A gas atom falls head-on into an attractive well of depth $D$ at a solid surface. It had kinetic energy $E$ far away, so it strikes with $E+D$. In this classical model the well is fixed to the solid, and the surface atom that is struck is free and initially at rest.

The impact is elastic. Conservation of momentum and energy then fixes the fraction of its speed that the gas atom keeps: $(1-\mu)/(1+\mu)$, where $\mu<1$ is its mass divided by the surface atom's. Kinetic energy goes as speed squared, so just after impact

$$K'=R\,(E+D),\qquad R=\left(\frac{1-\mu}{1+\mu}\right)^2.$$

Divide by $D$, and each mass ratio gives a straight line of slope $R$.

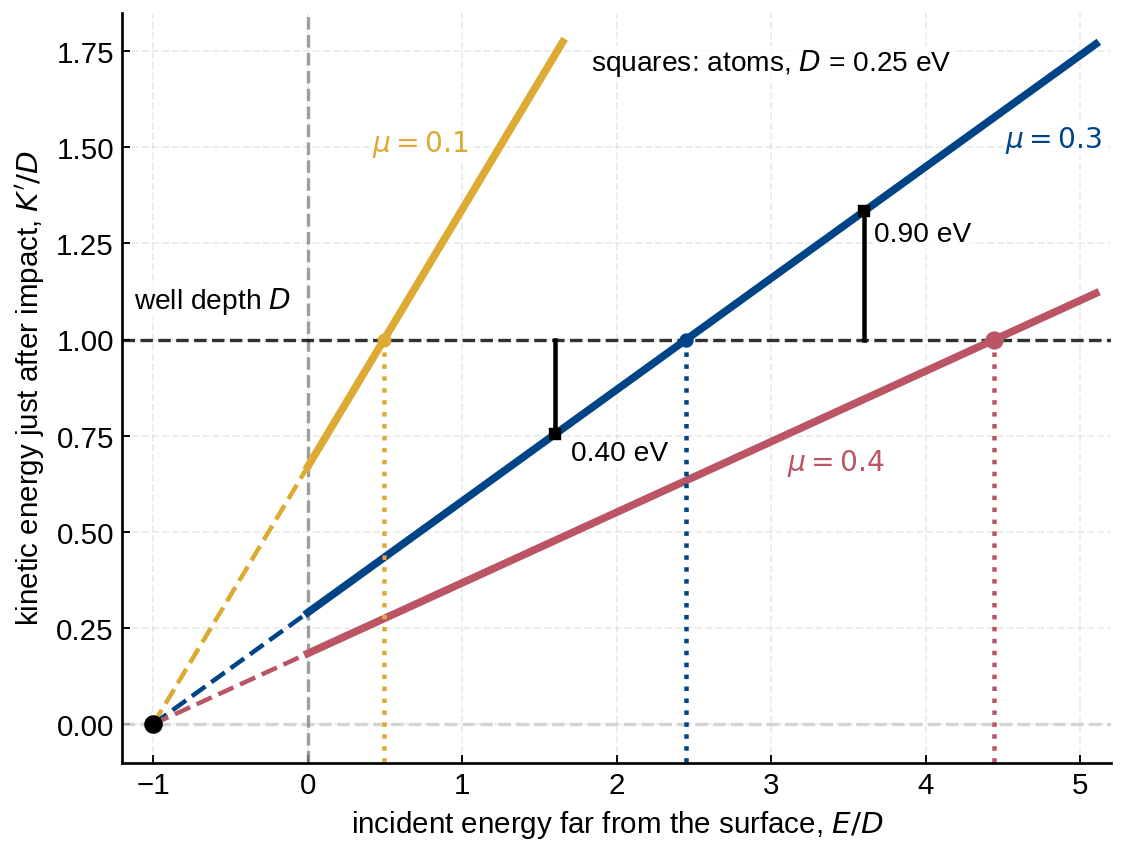

All three lines, extended backwards, meet at the black dot, where $E+D=0$. No incoming atom has that energy, but the dot makes the geometry simple. One unit to its right, at $E=0$, a line has risen by $R$. To reach height 1, it must therefore run $1/R$ units from the dot.

Try the yellow line. Its height at $E=0$ is about two-thirds, so it needs 1.5 units and should cross height 1 at $E/D\approx0.5$. The yellow dotted line confirms it. The blue line's height at $E=0$ predicts its crossing in the same way.

The crossing matters because climbing out costs $D$. Below height 1 the atom cannot leave after this impact; above it, the atom escapes.

Now use the graph on a new case. The 0.90 eV atom escapes from a well of 0.25 eV. Keep both masses, but make the well 0.50 eV deep. $R$ depends only on the masses, so the blue line stays put, while the atom slides along it to $E/D=0.90/0.50=1.8$. Find that point: which side of the "well depth" line is it on? Multiply its vertical distance from that line by 0.50 eV, and you should get about 0.1 eV, the energy by which the atom now fails to escape.